# Resonant charge exchange: the straight path and its first correction

Firsov's criterion gives the cross section for $\mathrm{A^+ + A \to A + A^+}$ on the assumption that the nuclei pass each other on a straight line at constant speed. The ion, however, polarises the atom and attracts it. We derive the criterion, mark where the straight path enters, and then include the attraction to first order.

## Premises

Both partners have mass $M$, so the reduced mass is $\mu=M/2$. Let $R$ be their separation, $b$ the impact parameter and $v$ the relative speed at infinite separation. The centre-of-mass energy is $E=\mu v^2/2$; an ion that strikes an atom at rest has laboratory energy $2E$.

1. One s electron moves outside two closed cores. It occupies the even and the odd state of the molecular ion, without transitions between them or to other states. At large $R$ their splitting is $D(R)=D_0e^{-gR}$.
2. The nuclei move classically, on one path common to both states.
3. The separations that fix the cross section satisfy $gR\gg1$.
4. In close collisions the phase difference of the two states is large and varies rapidly with $b$, and the transfer probability is replaced by its mean, $1/2$.
5. The path is straight and is traversed at constant speed. This is the assumption to be dropped.

An electron on one given nucleus is an equal superposition of the even and odd states. During the collision these acquire a phase difference $2\eta$, so the electron ends on the other nucleus with probability $\sin^2\eta$:

$$
\eta=\frac{1}{2\hbar}\int_{-\infty}^{\infty}D\big(R(t)\big)\,dt,\qquad \sigma=2\pi\int_0^\infty b\,\sin^2\eta\;db. \tag{1}
$$

## Where the straight path enters

By premise 5, $R=\sqrt{b^2+v^2t^2}$. By premise 3 the phase accumulates near closest approach, where $R\simeq b+v^2t^2/2b$. The integral is then Gaussian:

$$
\eta(b)=\frac{D(b)}{2\hbar v}\sqrt{\frac{2\pi b}{g}}. \tag{2}
$$

The straight path has been used twice: it makes the closest approach equal to $b$, and it sets the duration of the passage.

The probability drops from its mean $1/2$ to zero in a layer of width of order $1/g$. Take a radius $b_c$ in this layer, with phase $\eta_c$, and write $\eta=\eta_c e^{-\kappa(b-b_c)}$ there, with $\kappa\simeq g$. Split $\sigma$ into a disc of probability $1/2$ and a remainder, in which $b\,db\simeq-(b_c/\kappa)\,d\eta/\eta$:

$$
\sigma=\frac{\pi b_c^2}{2}+\frac{2\pi b_c}{\kappa}\left[\int_0^{\eta_c}\frac{\sin^2\eta}{\eta}\,d\eta-\int_{\eta_c}^\infty\frac{\cos2\eta}{2\eta}\,d\eta\right]. \tag{3}
$$

The first integral is $\tfrac12[\gamma+\ln2\eta_c-\mathrm{Ci}(2\eta_c)]$ and the second is $-\tfrac12\mathrm{Ci}(2\eta_c)$, where $\gamma$ is Euler's constant and Ci the cosine integral. The bracket is therefore $\tfrac12(\gamma+\ln2\eta_c)$. Choosing $b_c$ so that it vanishes gives **Firsov's criterion**,

$$
\sigma_0=\frac{\pi b_c^2}{2},\qquad \eta(b_c)=\eta_c=\frac{e^{-\gamma}}{2}, \tag{4}
$$

that is, $\eta_c$ = 0.28. This value does not depend on $\kappa$, so it carries over to a bent path on which $\ln\eta$ is locally linear in $b$.

Put $x=gb_c$. The Gaussian form (2) has a relative error of order $1/x$, which moves $b_c$ by an amount of order $1/(gx)$. The variation of $b$ and $\kappa$ across the layer adds an area of order $1/g^2$. Both change $\sigma$ at relative order $1/x^2$, and we work through order $1/x$.

Equations (2) and (4) combine to

$$
x-\tfrac12\ln x=\ln\frac{v_*}{v},\qquad v_*=\frac{\sqrt{2\pi}\,e^{\gamma}D_0}{\hbar g}. \tag{5}
$$

Differentiation gives the **logarithmic law**:

$$
\frac{d\sqrt{\sigma_0}}{d\ln v}=-\frac{\sqrt{\pi/2}}{g}\,\frac{1}{1-1/(2x)}. \tag{6}
$$

For $x\gg1$, $\sqrt{\sigma_0}$ falls nearly linearly with $\ln v$.

## The bent path

Replace premise 5 by motion in the potential of the induced dipole,

$$
V(R)=-\frac{C}{R^4},\qquad C=\frac{\alpha q^2}{8\pi\varepsilon_0}.
$$

Here $q$ is the elementary charge and $\alpha$ the polarisability volume, defined in SI units so that the dipole moment is $4\pi\varepsilon_0\alpha$ times the field. Conservation of energy and angular momentum gives

$$
\frac{\dot R^2}{v^2}=1-\frac{b^2}{R^2}+\frac{C}{ER^4}.
$$

The right side vanishes at the closest approach $r$, so

$$
b^2=r^2(1+\lambda),\qquad \lambda(r)=\frac{C}{Er^4}. \tag{7}
$$

Eliminating $b$ factorises the radial equation:

$$
\frac{\dot R^2}{v^2}=\left(1-\frac{r^2}{R^2}\right)\left(1-\lambda\frac{r^2}{R^2}\right).
$$

Thus $r$ is the outer turning point when $\lambda<1$. At $\lambda=1$, $b^2$ takes its least value, $2\sqrt{C/E}$. Paths of smaller impact parameter spiral in to short range. They lie inside the disc, and premise 4 assigns them the probability $1/2$.

In Eq. (1) write $dt=dR/|\dot R|$, count the incoming and outgoing halves, and substitute $R=r\cosh u$:

$$
\eta=\frac{D_0r}{\hbar v}\int_0^\infty\frac{e^{-gr\cosh u}\cosh u}{\sqrt{1-\lambda/\cosh^2u}}\,du .
$$

For $gr(1-\lambda)\gg1$ we may put $\cosh u\simeq1+u^2/2$ in the exponent and $\cosh u\simeq1$ elsewhere, which gives

$$
\eta=\frac{D(r)}{2\hbar v}\sqrt{\frac{2\pi r}{g(1-\lambda)}}. \tag{8}
$$

Both uses of the straight path are now corrected. The closest approach is smaller than $b$ by the factor $(1+\lambda)^{-1/2}$, and at a given closest approach the passage lasts longer by the factor $(1-\lambda)^{-1/2}$.

## The first correction

Let $r_c$ be the closest approach at which the phase (8) equals $\eta_c$. With $y=gr_c$, the criterion becomes

$$
y-\tfrac12\ln y+\tfrac12\ln\big[1-\lambda(r_c)\big]=\ln\frac{v_*}{v},\qquad \sigma=\frac{\pi r_c^2}{2}\big[1+\lambda(r_c)\big]. \tag{9}
$$

Subtract Eq. (5) and expand to first order in $\lambda_c=\lambda(b_c)$. This gives $(y-x)[1-1/(2x)]=\lambda_c/2$, so $r_c^2/b_c^2\simeq1+\lambda_c/x$ to the order kept. Hence

$$
\boxed{\;\sigma\simeq\sigma_0\left[1+\lambda_c\left(1+\frac1x\right)\right],\qquad \lambda_c=\frac{\alpha q^2}{8\pi\varepsilon_0Eb_c^4}\;} \tag{10}
$$

under premises 1 to 4, for $x\gg1$ and $\lambda_c\ll1$. The small parameter is the polarisation energy at the Firsov radius divided by the collision energy. The term $\lambda_c$ comes from the focusing of paths and the term $\lambda_c/x$ from the longer passage. Both increase the cross section.

To find the effect on the logarithmic law, take the square root of Eq. (10):

$$
g\sqrt{2\sigma/\pi}\simeq x+\tfrac12\lambda_c(x+1).
$$

By Eq. (5), $E\propto xe^{-2x}$, so $\lambda_c\propto e^{2x}/x^5$. The derivative of the right side with respect to $x$ is then $1+\lambda_c[x-1-5/(2x)]$. Its last term lies beyond the order kept, and so

$$
\frac{d\sqrt{\sigma}/d\ln v}{d\sqrt{\sigma_0}/d\ln v}\simeq1+\lambda_c(x-1). \tag{11}
$$

The relative change of the slope is of order $x$ times that of the cross section. Since $\lambda_c$ grows as the speed falls, the plot of $\sqrt\sigma$ against $\ln v$ bends upward at low speed.

## Size in two model vapours

For Na⁺ in sodium vapour we take a model atom of mass 23 amu, with the assumed parameters $D_0$ = 400 eV, $g$ = 1.0 Å⁻¹ and $\alpha$ = 25 Å³. For Cu⁺ in the copper vapour of a sputtering plasma we take mass 63.5 amu, the same assumed $D_0$, and the assumed values $g$ = 1.3 Å⁻¹ and $\alpha$ = 7 Å³. The results belong to these models. The table follows from Eqs. (4), (5), (10) and (11).

| Model | $E$ (eV) | $x$ | $\sigma_0$ (nm²) | $\lambda_c$ (%) | Rise of $\sigma$ (%) | Steepening of slope (%) |
|---|---|---|---|---|---|---|
| sodium | 0.05 | 13.9 | 3.04 | 9.60 | 10.3 | 124 |
| sodium | 0.5 | 12.7 | 2.54 | 1.38 | 1.48 | 16.1 |
| sodium | 5 | 11.5 | 2.08 | 0.205 | 0.222 | 2.15 |
| copper | 0.05 | 14.2 | 1.87 | 7.14 | 7.65 | 94.0 |
| copper | 0.5 | 13.0 | 1.56 | 1.02 | 1.09 | 12.2 |
| copper | 5 | 11.8 | 1.29 | 0.150 | 0.162 | 1.61 |

Every row has $x>10$ and $\lambda_c<1/10$, as the expansions require.

The first row has the largest correction, and we check it by integrating Eq. (1) numerically, with $\sin^2\eta$ replaced by $1/2$ where $\eta>4\pi$. The bent path, Eqs. (7) and (8), then gives a cross section 10.1 % above that of the straight path, Eq. (2). Equation (10) gives 10.3 %, of which 9.6 percentage points come from focusing and 0.69 from the longer passage.

At $E$ = 5 eV the straight path underestimates the cross section by less than one per cent in both models. At 0.05 eV the correction in the sodium model is about a tenth, while the slope of $\sqrt\sigma$ against $\ln v$ is more than twice that of the logarithmic law (6).

At what energy does the cross section depart from the logarithmic law? The figure shows $\sqrt\sigma$ for the two models, with the parameters given above, against $E$ on a logarithmic axis, which is linear in $\ln v$. The straight-path results are nearly straight lines; the curves from Eq. (10) stay close to them down to about 0.5 eV, where $\sigma$ is raised by 1.5 % for sodium and 1.1 % for copper, and bend upward at lower energy.

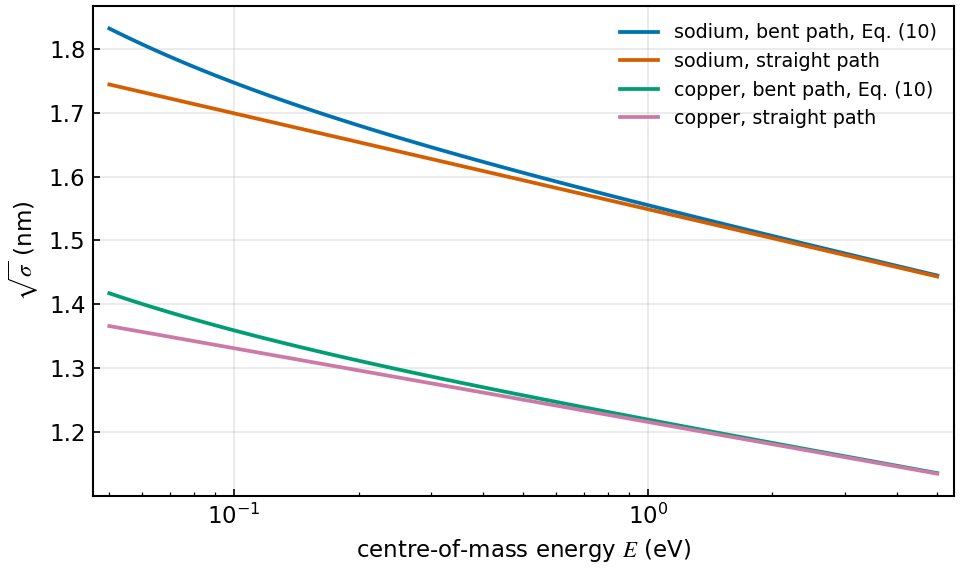

